# Choosing a reorganization energy for a given energy release

**Emre:** Three candidates, with reorganization energies $\lambda$ of 100, 300 and 600 meV. Each has its own band, and the colours fade towards the top. So the energy release $\Delta E$ decides which one to choose, and temperature only decides how much the choice matters.

**Leilani:** I read it differently. For some energy releases, heating changes the winner.

**Emre:** We should agree on what is plotted. It's a model: one harmonic mode with a 20 meV quantum, displaced but with unchanged frequency. $W$ is its thermal Franck-Condon factor. With equal electronic coupling and equal line broadening, ranking $W$ ranks the rates.

**Leilani:** Agreed. Purple means 300 meV wins; orange means it loses to whichever candidate is named in that band. Now start at 220 meV on the bottom edge and go straight up.

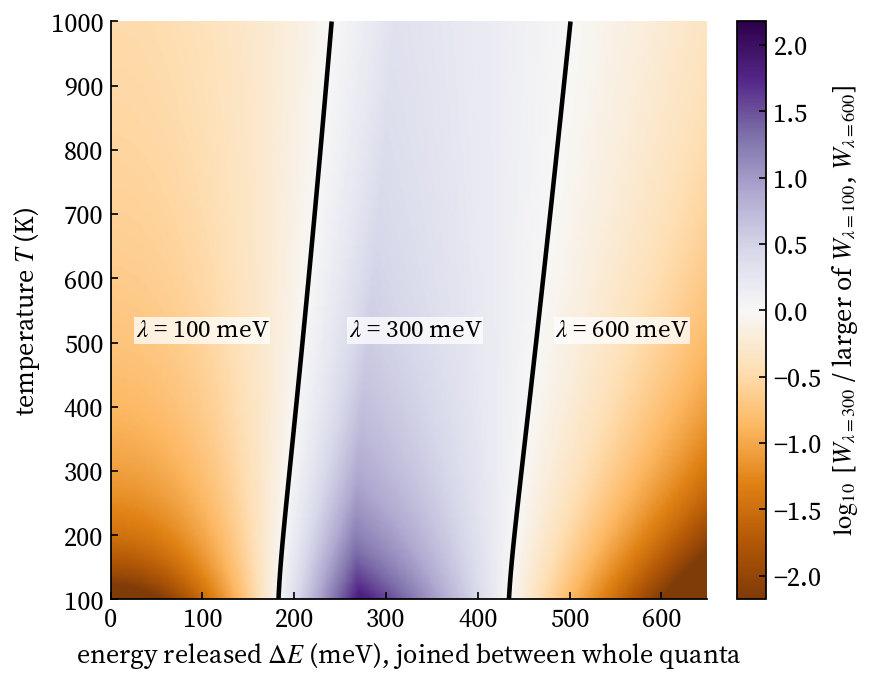

**Emre:** I start in purple and cross the left black line. Above it, $\lambda=100$ meV wins. All right, the choice does change. But I'd have expected heat to help the candidate with the higher barrier, by making that barrier easier to climb.

**Leilani:** It does. Classically the barrier is $E_a=(\Delta E-\lambda)^2/4\lambda$. At 220 meV that gives 36.0 meV for $\lambda=100$ meV and 5.3 meV for $\lambda=300$ meV. The winner at the top is the one with the higher barrier, deep in its inverted region.

**Emre:** Easier climbing can only close the gap, though. It can't put the higher barrier ahead.

**Leilani:** The prefactor does that. It goes as $1/\sqrt{\lambda T}$, because a smaller $\lambda$ spreads the thermal distribution of electronic energy differences less widely. At equal temperature, that favours 100 over 300 meV by $\sqrt3$. The two tie when

$$
k_BT\,\ln\sqrt3 = 36.0-5.3 = 30.7\ \text{meV}.
$$

Test it: read the temperature where your vertical meets the line, convert it to $k_BT$ and multiply by 0.549.

**Emre:** I land within a few meV of that. So the lean of the line is the prefactor at work. With barriers alone, the classical tie would sit at $\Delta E=\sqrt{\lambda_1\lambda_2}$, about 173 meV for this pair, at every temperature.

**Leilani:** And the right-hand line leans the same way, for the same reason. There, heat extends the range of 300 meV at the expense of 600 meV.

**Emre:** Then I'd still choose 300 meV for a release of 220 meV, if the system has to work both cold and hot. Along your vertical the bottom is clearly purple, while the top is almost white. On a logarithmic scale, that means giving up a severalfold advantage in the cold to gain very little in the heat.

**Leilani:** For that range, yes. If it only ever runs hot, take 100 meV. And at a release of 600 meV, neither of them is the choice: your vertical stays in the right-hand band all the way up.